The norm that a pseudo wave function carries inside its core can be recovered from scattering data taken at the core surface alone. We tested this for the $s$ channel of a spherical, spin-unpolarized carbon atom in the exchange-only local density approximation. The potential $V_1$ reproduces the all-electron logarithmic derivative $L=u'(R)/u(R)$ at the reference energy $\varepsilon=0.1$ hartree and radius $R=1.5$ bohr; $V_2$ is corrected to conserve the norm as well. Here $u$ is the all-electron radial function, normalized to one inside $R$. Since $dL/dE=-(2/u(R)^2)\int_0^R u^2\,dr$, and likewise for a pseudo function scaled to the same value at $R$, a pseudo norm $N$ below one leaves an error $\Delta L\simeq 2(1-N)(E-\varepsilon)/u(R)^2$ near $\varepsilon$. The quantity in panel (b) therefore tends to $1-N$ at the vertical dashed line.

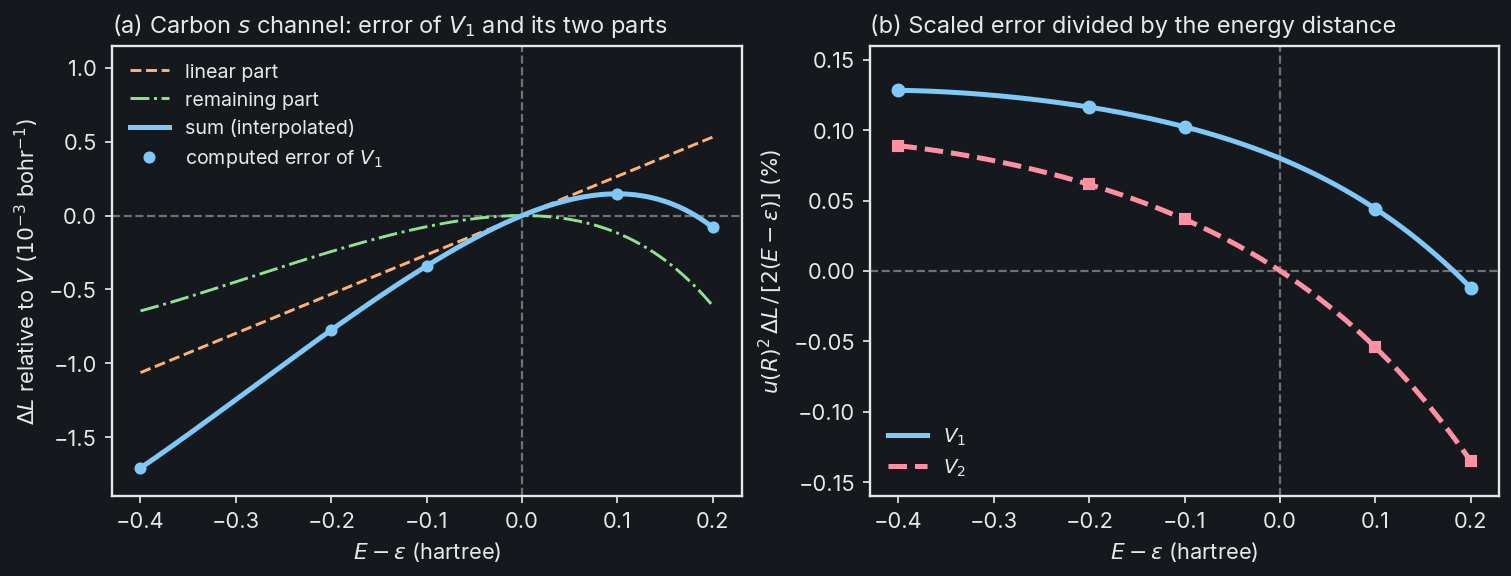

**Figure 1.** Errors of the carbon $s$ logarithmic derivative relative to the all-electron potential $V$. (a) Error of $V_1$ (blue), split into a linear part (orange), whose slope follows from the directly integrated norm, and the remainder (green). (b) Errors of $V_1$ (blue) and $V_2$ (pink), multiplied by $u(R)^2/2$ and divided by $E-\varepsilon$. Symbols are computed values; the blue and pink curves interpolate between them.

No point was computed at the dashed line itself, but pairs of points on either side of it fix the intercept. The two blue symbols at $\pm0.1$ hartree in (b) average to 0.073 %, those at $\pm0.2$ hartree to 0.052 %. Averaging removes the odd powers of $E-\varepsilon$. If the quadratic term dominates what is left, the shortfall at $\pm0.1$ is one third of the difference between the averages, or 0.007 %. The intercept is then 0.080 %, so $N=0.9992$, in agreement with direct integration of the pseudo function. The height at which the pink curve meets the same line shows what the norm correction has achieved.

The intercept is a safer measure of the norm than the size of the error at any single energy. Follow the blue curve in (b) to the right until it reaches zero. There $V_1$ matches the all-electron $L$ a second time, although its norm is still deficient. Panel (a) shows why: at that energy the orange and green curves stand equally far from zero on opposite sides, so the norm defect is cancelled by the higher-order terms. A test made only there would rank $V_1$ above $V_2$. Below $\varepsilon$ the two parts have the same sign and add, and at all three energies computed there $V_2$ has the smaller error.